# One-parameter models of the MOS channel at zero drain bias

With source and drain tied together, the gate admittance of an inversion-mode MOS varactor can be approximated by a single pole. This page assumes a parabolic charge deficit along the channel and fixes its amplitude in three ways: midpoint collocation, Galerkin weighting and subdomain weighting. It then compares the results with the closed-form solution.

## Premises and conventions

- The channel runs from $x=0$ to $x=L$ and has width $W$. Source, drain and body are at the same dc potential and at ac ground, so $V_{DS}=0$.
- The magnitude of the electron charge per area is $q=C_{ox}(V_G-V_T-V)$. Here $V(x,t)$ is the channel potential relative to the source, and $V=0$ at both ends.
- The mobility $\mu$ is constant. The current in the $+x$ direction is $I=-W\mu q\,\partial V/\partial x$.
- Depletion and oxide charges are fixed. There is no gate resistance, overlap capacitance, generation or recombination.
- Small signals vary as $e^{j\omega t}$, and $y_{gg}$ is the current into the gate divided by the gate voltage $v_g$.

Define $V_{ov}=V_G-V_T>0$ at the bias point, and

$$C=WLC_{ox},\qquad R=\frac{L}{W\mu C_{ox}V_{ov}},\qquad s=j\omega RC=\frac{j\omega L^2}{\mu V_{ov}} .$$

$R$ is the end-to-end resistance of the channel.

## The channel equation

The electron charge per length is $-Wq$, so charge conservation reads $-W\,\partial q/\partial t+\partial I/\partial x=0$. At a given time $V_G$ does not depend on $x$, hence $\partial V/\partial x=-(1/C_{ox})\,\partial q/\partial x$. Inserting this in the current gives

$$\frac{\partial q}{\partial t}=\frac{\mu}{C_{ox}}\frac{\partial}{\partial x}\left(q\frac{\partial q}{\partial x}\right).$$

At the bias point $q_0=C_{ox}V_{ov}$ is uniform. Write $q=q_0+\mathrm{Re}(q_1e^{j\omega t})$ and keep first order. The gradient of $q$ is already first order, so its prefactor is $q_0$:

$$j\omega q_1=\mu V_{ov}\,\frac{d^2q_1}{dx^2}.$$

At the ends $V$ stays zero, so $q_1=C_{ox}v_g$ there. With $\xi=x/L$ and $u=q_1/(C_{ox}v_g)$,

$$u''=su,\qquad u(0)=u(1)=1 .$$

Since the other charges are fixed, the gate charge changes by the same amount as $q$, integrated over the area. Therefore

$$y_{gg}=j\omega C\,F(s),\qquad F(s)=\int_0^1u\,d\xi .$$

## The closed-form reference

The solution symmetric about the midpoint that meets both boundary conditions is

$$u=\frac{\cosh[\sqrt s\,(\xi-1/2)]}{\cosh(\sqrt s/2)},\qquad F(s)=\frac{\tanh(\sqrt s/2)}{\sqrt s/2}.$$

From $\tanh z/z=1-z^2/3+2z^4/15-\dots$ with $z^2=s/4$,

$$F(s)=1-\frac{s}{12}+\frac{s^2}{120}-\dots$$

## The parabolic trial function

Replace the deficit $1-u$ by one parabola that vanishes at both ends:

$$\tilde u=1-a\phi,\qquad \phi=4\xi(1-\xi).$$

The amplitude $a$ is the deficit at the midpoint, where $\phi=1$. Two integrals are needed:

$$\int_0^1\phi\,d\xi=4\left(\frac12-\frac13\right)=\frac23,\qquad \int_0^1\phi^2d\xi=16\left(\frac13-\frac12+\frac15\right)=\frac{8}{15}.$$

Because $\phi''=-8$, the residual of the channel equation is

$$\rho(\xi)=\tilde u''-s\tilde u=8a-s+sa\phi .$$

One unknown needs one condition. Require $\int_0^1w\rho\,d\xi=0$ for a weight $w$ with a nonzero integral, and divide by that integral:

$$8a-s+msa=0,\qquad m=\frac{\int_0^1w\phi\,d\xi}{\int_0^1w\,d\xi},\qquad a=\frac{s}{8+ms}.$$

The approximate admittance follows from the stored charge, $\int_0^1\tilde u\,d\xi=1-2a/3$:

$$y_{gg}\approx j\omega C\left[1-\frac{A\,s}{s+p}\right],\qquad A=\frac{2}{3m},\qquad p=\frac8m .$$

## Three weights

**Midpoint collocation.** The residual vanishes at $\xi=1/2$, which corresponds to a delta function as weight. There $\phi=1$, so $m=1$.

**Galerkin.** The weight is the trial shape itself, $w=\phi$. Hence $m=(8/15)/(2/3)=4/5$.

**Subdomain.** The residual has zero mean over the whole channel, so $w=1$ and $m=2/3$.

For $|s|<p$ the bracket expands as $1-(A/p)s+(A/p^2)s^2-\dots$, with $A/p=1/12$ and $A/p^2=m/96$.

| Condition | $m$ | $A$ | $p$ | coefficient of $-s$ | coefficient of $s^2$ |
|---|---|---|---|---|---|
| Midpoint collocation | 1 | 2/3 | 8 | 1/12 | 1/96 |
| Galerkin | 4/5 | 5/6 | 10 | 1/12 | 1/120 |
| Subdomain | 2/3 | 1 | 12 | 1/12 | 1/144 |
| Closed form | – | – | – | 1/12 | 1/120 |

## Why the coefficients agree

Expand the solution as $u=1+su_1+s^2u_2+\dots$, with $u_1$ and $u_2$ zero at both ends. Order by order, $u''=su$ gives $u_1''=1$ and $u_2''=u_1$.

The first equation has the solution $u_1=-\phi/8$. The parabola is thus the correct shape at first order. Every weight gives $a=s/8$ at that order, so all three methods share the coefficient 1/12.

At second order, use $1=u_1''$ and integrate by parts twice. The boundary terms vanish:

$$\int_0^1u_2\,d\xi=\int_0^1u_2u_1''\,d\xi=\int_0^1u_2''u_1\,d\xi=\int_0^1u_1^2\,d\xi=\frac1{64}\int_0^1\phi^2d\xi=\frac1{120}.$$

The Galerkin value is $m/96$ with $m=\int\phi^2/\int\phi$ and $\int\phi=2/3$. This is again $\frac1{64}\int\phi^2$, so Galerkin weighting reproduces the second-order coefficient.

## Read the current from the stored charge

Integrating $u''=su$ over the channel gives $F=[u'(1)-u'(0)]/s$. For the true solution, the end currents and the stored charge therefore give the same admittance. For the trial function the end slopes give

$$\frac{\tilde u'(1)-\tilde u'(0)}{s}=\frac{8a}{s}=\frac{p}{s+p}.$$

This equals $1-As/(s+p)$ for nonzero $s$ if and only if $A=1$, which is the subdomain case. With the other two weights, the end slopes would give first-order coefficients 1/8 and 1/10 instead of 1/12. The values of $A$ in the table belong to the stored-charge convention.

## Comparison with the slowest mode

The deficit $d=1-u$ obeys $d''=sd-s$ and vanishes at both ends. Expand it as $d=\sum_n b_n\sin n\pi\xi$. Multiply the equation by $\sin n\pi\xi$ and integrate, using two integrations by parts on the left:

$$-\frac{n^2\pi^2b_n}{2}=\frac{sb_n}{2}-s\,\frac{1-(-1)^n}{n\pi}.$$

Even $n$ give zero, and odd $n$ give $b_n=4s/[n\pi(s+n^2\pi^2)]$. These coefficients fall as $n^{-3}$, so the series may be integrated term by term. With $\int_0^1\sin n\pi\xi\,d\xi=2/(n\pi)$ for odd $n$,

$$F(s)=1-\sum_{n=1,3,5,\dots}\frac{8}{n^2\pi^2}\,\frac{s}{s+n^2\pi^2}.$$

The leading term has the one-pole form with $(A,p)=(8/\pi^2,\pi^2)$, or numerically (0.8106, 9.870). Of the three approximate poles, the Galerkin value 10 lies closest to $\pi^2$.

Keeping this term alone gives the first-order coefficient $8/\pi^4$, which is 0.9855 times 1/12. The omitted terms supply the rest. The slowest mode has the correct pole, whereas the parabola has the correct first-order response.

## Quality factor

Define $Q=\mathrm{Im}\,y_{gg}/\mathrm{Re}\,y_{gg}$ and $\Omega=\omega RC$, so that $s=j\Omega$. In the one-pole form,

$$1-\frac{Aj\Omega}{p+j\Omega}=\frac{p^2+(1-A)\Omega^2-jAp\Omega}{p^2+\Omega^2}.$$

Multiplication by $j\omega C$ turns the real part into susceptance and minus the imaginary part into conductance. Hence

$$Q=\frac{p}{A\Omega}+\frac{1-A}{Ap}\,\Omega .$$

For the three weights this becomes

$$Q_{col}=\frac{12}{\Omega}+\frac{\Omega}{16},\qquad Q_{Gal}=\frac{12}{\Omega}+\frac{\Omega}{50},\qquad Q_{sub}=\frac{12}{\Omega}.$$

For the closed form, set $\theta=\sqrt{\Omega/2}$, so that $\sqrt{j\Omega}/2=(1+j)\theta/2$. The identity

$$\tanh\frac{(1+j)\theta}{2}=\frac{\sinh\theta+j\sin\theta}{\cosh\theta+\cos\theta}$$

and division by $(1+j)\theta/2$ give

$$F=\frac{(\sinh\theta+\sin\theta)-j(\sinh\theta-\sin\theta)}{\theta(\cosh\theta+\cos\theta)},\qquad Q=\frac{\sinh\theta+\sin\theta}{\sinh\theta-\sin\theta}.$$

Expanding numerator and denominator in $\theta$,

$$Q=\frac{6}{\theta^2}\,\frac{1+\theta^4/120+\dots}{1+\theta^4/840+\dots}=\frac{12}{\Omega}+\frac{3\Omega}{140}+\dots$$

As $\Omega\to\infty$ the closed form tends to $Q=1$, because $\sinh\theta$ outgrows $\sin\theta$. The collocation and Galerkin expressions instead grow without bound, and the subdomain expression tends to zero.

The plot below shows $Q$ against $\Omega$ for the closed form and the three weights, with both axes logarithmic. The curves merge at small $\Omega$. As $\Omega$ grows, collocation departs upwards and subdomain weighting downwards, while the Galerkin curve stays close to the closed form for longer before it too rises away.

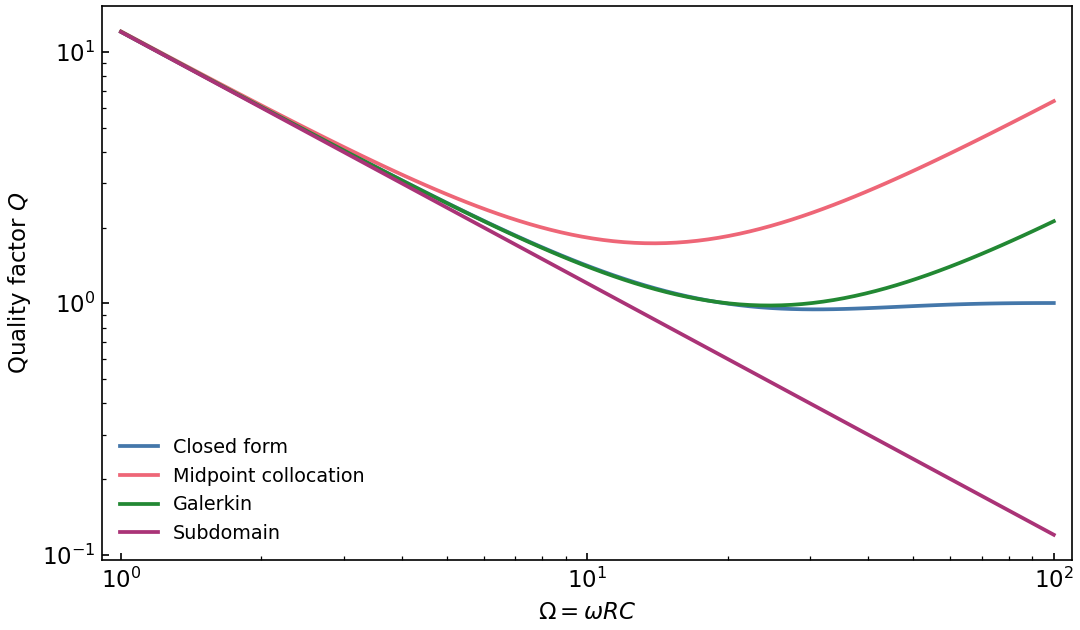

## Numerical illustration

Take a model varactor with $L=$ 0.25 µm at 20 GHz. Its mobility is assumed to be 200 cm²/(V s) and its overdrive $V_{ov}$ is assumed to be 0.3 V. Width and oxide capacitance cancel in $RC$:

$$RC=\frac{L^2}{\mu V_{ov}} .$$

This gives $RC=$ 10.4 ps and $\Omega=2\pi f RC=$ 1.309.

| Model | $Q$ | deviation from closed form (%) |
|---|---|---|
| Closed form | 9.1954 | – |
| Midpoint collocation | 9.2491 | 0.58 |
| Galerkin | 9.1935 | −0.020 |
| Subdomain | 9.1673 | −0.30 |
| Slowest mode alone | 9.3329 | 1.5 |

For this model varactor the Galerkin value is the closest to the closed form, and the slowest mode alone is the farthest from it.